Dear colleague,

When you keep m pair natural orbitals (PNOs) built from approximate amplitudes, you discard at least as much occupation as the best space of that size does. I will derive the excess, show that it is of second order in the error of the pair density, and examine two ways of iterating it.

1. Premises

Take a singlet pair whose reference has both electrons in an orbital χ_0, and add N virtual orbitals χ_a. All orbitals are real and orthonormal. I leave out single excitations and write the spatial function as

Ψ(1,2) = χ_0(1)χ_0(2) + Σ_ab T_ab χ_a(1)χ_b(2).

The amplitude matrix T is real, nonzero and, for a singlet, symmetric. It denotes the solution of the pair equations in the whole virtual space. For any matrix M, I use the norm ‖M‖² = Tr(MᵀM).

Integrating electron 2 out of the density of the correlation part gives the matrix TTᵀ = T². I normalise it to unit trace and call it the pair density:

D = T²/‖T‖².   (1)

The PNOs are the eigenvectors of T, with eigenvalues t_a. They are also eigenvectors of D, with occupations n_a = t_a²/‖T‖², which I order as n_1 ≥ n_2 ≥ … ≥ n_N ≥ 0.

We keep m orbitals, with 1 ≤ m < N. The label p runs over 1, …, m and the label q over m+1, …, N. I assume a gap at the cut,

g = n_m − n_(m+1) > 0.

Let P project on the m leading PNOs, and let R be the orthogonal projector on any other choice of m virtual orbitals. The discarded weight is the occupation left outside the kept space, and X is its excess over the value for P:

w(R) = Tr[(1 − R)D],   X = w(R) − w(P) = Tr[D(P − R)].   (2)

By (1), both are fractions of the norm squared of the correlation part.

2. The best space

Work in the PNO basis and write r_a = R_aa. Since R is symmetric and R² = R, we have r_a = Σ_b R_ab² ≥ r_a², so 0 ≤ r_a ≤ 1. Since Tr R = m, the diagonal weight missing from the leading orbitals equals that gained by the others:

s = Σ_p (1 − r_p) = Σ_q r_q.

Equation (2) now reads

X = Σ_p n_p (1 − r_p) − Σ_q n_q r_q.   (3)

Every n_p is at least n_m and every n_q is at most n_(m+1), so X ≥ gs. The distance between the projectors follows from the same diagonal elements: ‖R − P‖² = 2m − 2Σ_p r_p = 2s. Hence

X ≥ (g/2) ‖R − P‖² ≥ 0.   (4)

This is the Ky Fan theorem for our problem: the m leading PNOs minimise the discarded weight, and the minimum is w(P) = Σ_q n_q. The inequality X ≥ 0 holds even for g = 0. With g > 0, equation (4) also shows that X vanishes if and only if R = P.

3. The cost of a rotation

Rotations among the kept orbitals, or among the discarded ones, leave P unchanged. By the principal-angle decomposition of two subspaces, you can reach any R with a rotation that mixes the two sets:

R = exp(A) P exp(−A),   A_qp = θ_pq,   A_pq = −θ_pq,

with all other elements of A zero. To first order, kept orbital p thus acquires θ_pq times orbital q. Expansion in commutators gives

R = P + B + ½[A, B] + …,   B = [A, P].

Multiplying out, B_pq = B_qp = θ_pq, and the other elements of B vanish. B has no diagonal, so it contributes nothing to (3). The next term has the diagonal elements

½[A, B]_pp = −Σ_q θ_pq²,   ½[A, B]_qq = Σ_p θ_pq².

These are r_p − 1 and r_q to second order. Inserting them in (3) gives

X = Σ_pq (n_p − n_q) θ_pq² + O(θ⁴).   (5)

There is no cubic term, because conjugation with the reflection 2P − 1 reverses A and leaves P and D unchanged, which makes X even in the angles.

If you truncate both indices of the amplitudes, T becomes RTR, and the lost fraction of the norm squared is L = ‖T − RTR‖²/‖T‖². With Q = 1 − R, the difference T − RTR splits into the mutually orthogonal parts QT and RTQ. Therefore

L(R) = w(R) + ‖RTQ‖²/‖T‖².

The last term is non-negative and vanishes for R = P, since P commutes with T. So P minimises L as well, with L(P) = w(P). Between the rotated orbitals p and q, the element of T is −(t_p − t_q)θ_pq to first order, and hence

L(R) − L(P) = X + Σ_pq (t_p − t_q)² θ_pq²/‖T‖² + O(θ⁴).

4. The angles for first-order amplitudes

In canonical virtual orbitals, the first-order Møller–Plesset (MP1) amplitudes are

T′_ab = −K_ab/(e_a + e_b).   (6)

Here K_ab is the Hamiltonian matrix element between χ_a(1)χ_b(2) and the reference, and e_a > 0 is the orbital energy of χ_a measured from that of χ_0. Form D′ from T′ as in (1), put δD = D′ − D, and let R project on the m leading eigenvectors of D′. The argument below does not use the form of (6), so it holds for any nonzero symmetric T′.

I first bound the error without any expansion. The Ky Fan theorem applied to D′ gives Tr[D′(R − P)] ≥ 0. Add this to (2) and use the Cauchy–Schwarz inequality:

X ≤ Tr[δD (R − P)] ≤ ‖δD‖ ‖R − P‖.

Comparison with (4) yields ‖R − P‖ ≤ 2‖δD‖/g, and substituting this back gives

X ≤ 2‖δD‖²/g.   (7)

The angles are therefore small when ‖δD‖ ≪ g, which I now assume. R is built from eigenvectors of D′, so [D + δD, R] = 0. With R = P + B + … and [D, P] = 0, the first-order part of this condition is

[D, B] + [δD, P] = 0.

Its pq element in the PNO basis is (n_p − n_q)θ_pq − δD_pq = 0. Thus

θ_pq = δD_pq/(n_p − n_q) + O(‖δD‖²).   (8)

Every denominator is at least g, so degeneracies within the kept set or within the discarded set do no harm. Inserting (8) in (5) gives the result, with the remainder taken at fixed D:

X = X₂ + O(‖δD‖³),   X₂ = Σ_pq (δD_pq)²/(n_p − n_q).   (9)

At leading order the excess is set by the density errors that connect kept with discarded orbitals. A common factor in all the amplitudes costs nothing, because it cancels in (1).

5. What iteration does

Suppose first that you iterate the amplitudes in the whole virtual space, that they converge to T, and that you rebuild the PNOs at each step. The density (1) is continuous in the amplitudes, so δD tends to zero, and by (7) the excess tends to zero. The discarded weight then tends to its minimum Σ_q n_q.

Suppose instead that you solve for new amplitudes T″ inside the kept space, so that T″ = RT″R, and rebuild the PNOs from them. Their density annihilates every vector outside that space. If T″ has rank m, the m leading eigenvectors of this density span the kept space again, and R is returned unchanged. Such a cycle is self-consistent from its first step and retains the whole excess. To lower X, an iteration must change R, and so must use information from outside the kept space.

6. A twisted π pair

Consider a model silicon surface dimer, treated as an ethylene-like double bond twisted about its axis by an angle φ. The orbital χ_0 is the π orbital, χ_1 is π*, and χ_2 and χ_3 are two higher virtual orbitals. All energies are assumed parameters, so the results belong to the model.

I assume e_1 = G cos φ with G = 6 eV, together with e_2 = 12 eV and e_3 = 20 eV. The assumed couplings are K_aa = 1 eV and K_ab = 0.5 eV for a ≠ b, independent of φ. The reference has energy zero, and among the doubly excited products the model Hamiltonian is diagonal, with elements e_a + e_b.

Projecting the Schrödinger equation on these products and on the reference gives

T_ab(E) = −K_ab/(e_a + e_b − E),   E = f(E) = Σ_ab K_ab T_ab(E).   (10)

By (6), T(0) is the MP1 amplitude matrix. The function f maps the half-line E ≤ 0 into itself, and there |df/dE| = ‖T(E)‖² ≤ ‖T(0)‖². For the three angles below, ‖T(0)‖² is at most 0.237, which is less than 1. By the contraction theorem, the iteration E_(k+1) = f(E_k) from E_0 = 0 converges to the unique negative root. That root is the ground-state energy, and T(E) at the root is the matrix T of section 1.

Keep one PNO, so that N = 3 and m = 1. Let θ be the angle between the leading MP1 orbital and the leading PNO of T. I obtain X from (2) by diagonalising both densities, and X₂ from (9):

φ = 0°:  E = −0.210 eV,  w(P) = 0.0944,  θ = 0.00439 rad,  X = 1.61 × 10⁻⁵,  X₂ = 1.62 × 10⁻⁵

φ = 60°:  E = −0.294 eV,  w(P) = 0.0539,  θ = 0.0112 rad,  X = 1.12 × 10⁻⁴,  X₂ = 1.13 × 10⁻⁴

φ = 80°:  E = −0.524 eV,  w(P) = 0.0144,  θ = 0.0241 rad,  X = 5.65 × 10⁻⁴,  X₂ = 5.75 × 10⁻⁴

At all three angles X₂ agrees with X to within 5%. From one angle to the next the minimum weight w(P) falls, while θ and X grow. The excess rises from 0.017% of the minimum in the untwisted bond to 3.9% at φ = 80°. At that angle the expansion parameter ‖δD‖/g is 0.035, and the bound (7) is 0.00235.

The step from the bound (7) to the leading term (9) can be followed over the whole twist: the figure shows both, with the exact excess X and the minimum w(P), on a logarithmic scale against φ, for m = 1 and with G, e_2, e_3 and the couplings fixed at their assumed values. The curves for X₂ and X nearly coincide, whereas the bound stays well above them, by a factor of 4.2 at φ = 80°. As the bond twists, w(P) falls and X rises, so the error of the MP1 orbital accounts for a growing share of the discarded weight.

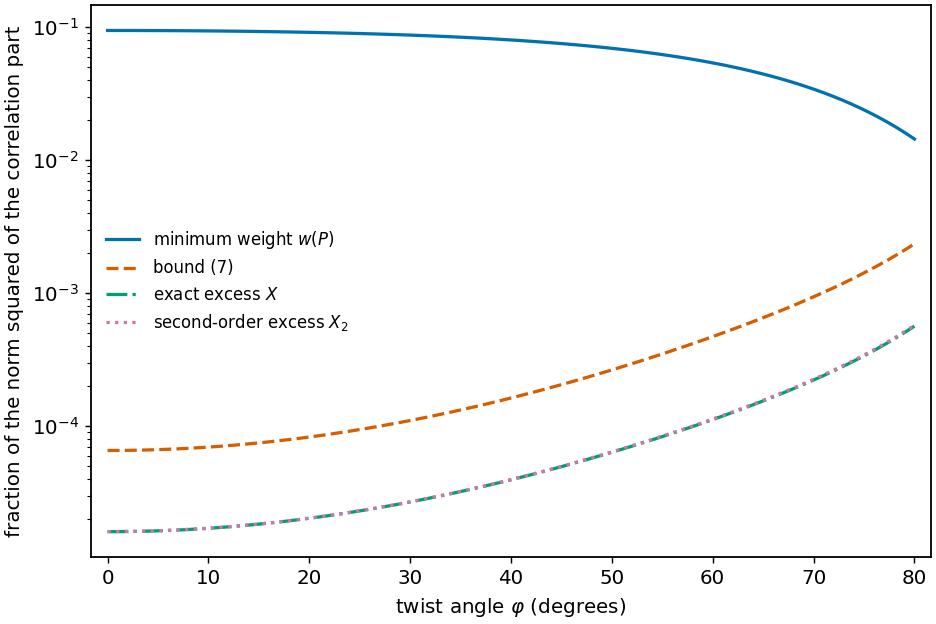

If you now iterate (10) in the whole virtual space at φ = 80°, the excess falls from 5.65 × 10⁻⁴ to 1.98 × 10⁻⁵ after one step and to 4.37 × 10⁻⁷ after two, and it tends to zero. If you iterate inside the single kept MP1 orbital, it stays at 5.65 × 10⁻⁴.